\section{Response of the graphite--diamond crossing on the enthalpy hull}

\subsection{Height above a fixed facet}

Let $E(V)$ be the static energy per atom of a phase at volume $V$ per atom, minimised over cell shape and atomic positions, without vibrational energy. Under hydrostatic pressure $P$ its enthalpy is $H(P)=\min_V[E(V)+PV]$. At the minimum $E'(V)=-P$, so
\begin{equation}
\frac{dH}{dP}=\bigl[E'(V)+P\bigr]\frac{dV}{dP}+V=V .
\end{equation}
A hull facet with phases $k$ in fixed atomic fractions $f_k$, $\sum_k f_k=1$, has the same composition as the phase under test. The height of that phase above the facet is $\delta H=H-\sum_k f_kH_k$, positive above the facet, and
\begin{equation}
\frac{d\,\delta H}{dP}=\Delta V(P)=V-\sum_k f_kV_k .
\end{equation}
With the bulk modulus $B=-V\,dP/dV$ and the subscript 0 for $P=0$, a second differentiation gives
\begin{equation}
\delta H(P)=\delta E+P\,\Delta V_0-\frac{P^2}{2}\,\Delta\!\left(\frac{V_0}{B_0}\right)+O(P^3),
\label{eq:series}
\end{equation}
where $\delta E=\delta H(0)$ and $\Delta$ denotes the same difference, phase minus weighted facet. For $\delta E>0$ and $\Delta V_0<0$, the terms up to first order vanish at $P_0=\delta E/(-\Delta V_0)$.

In the space of composition $x$, volume and energy, a facet at pressure $P$ lies in a plane $E=a+bx-PV$ that touches the energies of its phases from below. For one element this is a tangent of slope $-P$, which is common to two phases at the pressure where their enthalpies are equal.

\subsection{Model and question}

The phase under test is diamond, D, and the facet is the single phase graphite, G, with $f_{\mathrm G}=1$. No other phase competes. Each phase has the model energy
\begin{equation}
E(V)=E_0+\frac{B_0}{2V_0}(V-V_0)^2 ,
\end{equation}
which gives $V(P)=V_0(1-P/B_0)$ and ends the series (\ref{eq:series}) at second order.

The assumed parameters are $\delta E=$ 20~meV per atom, $V_{\mathrm G}=$ 8.8~\AA$^3$ and $V_{\mathrm D}=$ 5.7~\AA$^3$ per atom at $P=0$, and $B_{\mathrm G}=$ 35~GPa. For cubic D, equal strains $\epsilon$ along the axes change the volume by the fraction $3\epsilon$ and the stress by $(C_{11}+2C_{12})\epsilon$. Hence $B_{\mathrm D}=(C_{11}+2C_{12})/3$. The compiled values at 300~K, $C_{11}=$ 1079~GPa and $C_{12}=$ 124~GPa (Ioffe Institute), give $B_{\mathrm D}=$ 442~GPa, which the model assumes as the static modulus.

\textbf{Question.} Starting from these parameters, how does the height of D respond to pressure, and how does the crossing pressure $P^*$ respond when one of the following is changed alone?
\begin{enumerate}
\item The pressure is raised from zero to 0.5~GPa, then to 2~GPa.
\item The energy difference $\delta E$ is raised to 25~meV.
\item Graphite is made softer, with $B_{\mathrm G}=$ 25~GPa.
\item Graphite is made more voluminous, with $V_{\mathrm G}=$ 9.0~\AA$^3$ at unchanged $B_{\mathrm G}$.
\item Diamond is made incompressible.
\end{enumerate}

\subsection{Prediction by reasoning}

At the crossing $\delta H(P^*,\lambda)=0$ for any parameter $\lambda$. Differentiation along this condition gives
\begin{equation}
\frac{dP^*}{d\lambda}=\frac{1}{s}\left(\frac{\partial\,\delta H}{\partial\lambda}\right)_{P=P^*},\qquad s=-\Delta V(P^*)>0 .
\label{eq:response}
\end{equation}
Whatever lifts D relative to G at the crossing raises $P^*$; whatever lowers D relative to G reduces it.

\emph{Change 1.} D is denser, so its height falls with pressure. G is more compressible, so the volume difference shrinks and the fall is smaller than $P(V_{\mathrm G}-V_{\mathrm D})$. Beyond $P^*$ the height is negative: D is then the hull phase and G lies above it.

\emph{Change 2.} D starts higher and descends at the same rate. $P^*$ rises.

\emph{Change 3.} A softer G gives up more volume under pressure and has a lower enthalpy. D lies higher relative to it, and $P^*$ rises. The effect enters at order $P^2$.

\emph{Change 4.} A larger G pays more for its volume, which lowers D relative to G. At fixed $B_{\mathrm G}$ the larger G also yields more volume, which opposes this. The sum is $\partial\,\delta H/\partial V_{\mathrm G}=-P[1-P/(2B_{\mathrm G})]$, negative for $0<P<2B_{\mathrm G}$. $P^*$ falls.

\emph{Change 5.} An incompressible D no longer lowers its enthalpy by shrinking. $P^*$ rises, but by less than in change 3, because the compliance $V_{\mathrm D}/B_{\mathrm D}$ that is removed from D is smaller than the compliance added to G there.

\subsection{Calculation}

Define $v=V_{\mathrm G}-V_{\mathrm D}$ and $\kappa=V_{\mathrm G}/B_{\mathrm G}-V_{\mathrm D}/B_{\mathrm D}$, both positive here. Then
\begin{equation}
\delta H(P)=\delta E-vP+\frac{\kappa P^2}{2},
\label{eq:model}
\end{equation}
and the lower root is
\begin{equation}
P^*=\frac{2\,\delta E}{v+s},\qquad s=\sqrt{v^2-2\kappa\,\delta E}=v-\kappa P^* ,
\label{eq:root}
\end{equation}
provided $v^2>2\kappa\,\delta E$. The model is used for $0\le P<v/\kappa=$ 13.0~GPa, where D remains the denser phase.

The starting parameters give $P_0=$ 1.03~GPa and $P^*=$ 1.08~GPa. The compressibility term thus raises the first-order estimate by 4.3\%. At $P^*$ the volumes are 8.53~\AA$^3$ for G and 5.69~\AA$^3$ for D. The straight line through these two points of the energy curves has slope $-P^*$ and is tangent to both. Since both parabolas are convex, the line lies nowhere above them, and the segment between the two points belongs to the lower hull in $(V,E)$.

For change 1, Eq.~(\ref{eq:model}) gives a height of 10.5~meV per atom at 0.5~GPa. At 2~GPa, D lies 15.7~meV per atom below G, so G is above the hull by this amount.

For changes 2 to 5, the first-order shifts follow from Eq.~(\ref{eq:response}). With $\delta$ before a parameter's change in parentheses, they are
\begin{equation}
\frac{\delta(\delta E)}{s},\qquad
\frac{P^{*2}}{2s}\,\delta(\kappa),\qquad
-\frac{P^*}{s}\left(1-\frac{P^*}{2B_{\mathrm G}}\right)\delta(V_{\mathrm G}),
\end{equation}
for change 2, for changes 3 and 5, and for change 4, respectively. The full shifts come from Eq.~(\ref{eq:root}) with the changed parameter inserted.

\begin{center}
\begin{tabular}{llll}
\hline
Change & New $P^*$ (GPa) & First-order shift (MPa) & Full shift (MPa)\\
\hline
2: larger $\delta E$ & 1.364 & $+$282 & $+$285\\
3: softer G & 1.100 & $+$20.6 & $+$21.4\\
4: larger $V_{\mathrm G}$ & 1.009 & $-$74.7 & $-$69.7\\
5: incompressible D & 1.081 & $+$2.64 & $+$2.65\\
\hline
\end{tabular}
\end{center}

All four signs agree with the reasoning. The difference between the last two columns also has a definite sign. When $\delta E$ or $\kappa$ grows alone, $s$ falls and $P^*$ rises, so the response coefficient grows along the way and the full shift exceeds the first-order one. When $V_{\mathrm G}$ grows, $s$ rises and $P^*$ falls, so the coefficient weakens and the full shift is smaller in magnitude.

In this model, therefore, a change in $\delta E$ acts on the crossing through the term of order zero in $P$, a change in volume at fixed bulk modulus through the terms in $P$ and $P^2$, and a change in stiffness alone through the term in $P^2$.

Pressure $P$ is varied in the plot of $\delta H(P)$ from Eq.~(\ref{eq:model}), for the starting parameters $\delta E=$ 20~meV, $V_{\mathrm G}=$ 8.8~\AA$^3$, $V_{\mathrm D}=$ 5.7~\AA$^3$, $B_{\mathrm G}=$ 35~GPa and $B_{\mathrm D}=$ 442~GPa, and with one of them changed alone to $\delta E=$ 25~meV, $B_{\mathrm G}=$ 25~GPa or $V_{\mathrm G}=$ 9.0~\AA$^3$. The larger $\delta E$ lifts the whole curve by the same amount, and the larger $V_{\mathrm G}$ makes it fall more steeply from the same starting height. The softer G leaves both the starting height and the initial slope unchanged, so its curve separates only gradually and crosses zero close to the original $P^*$.

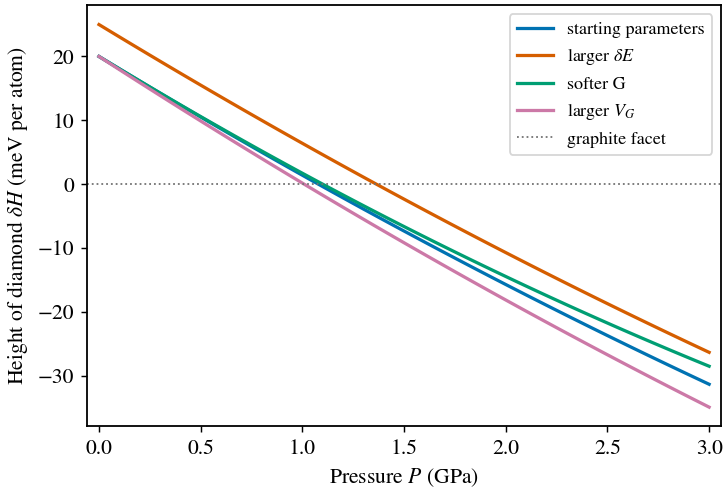

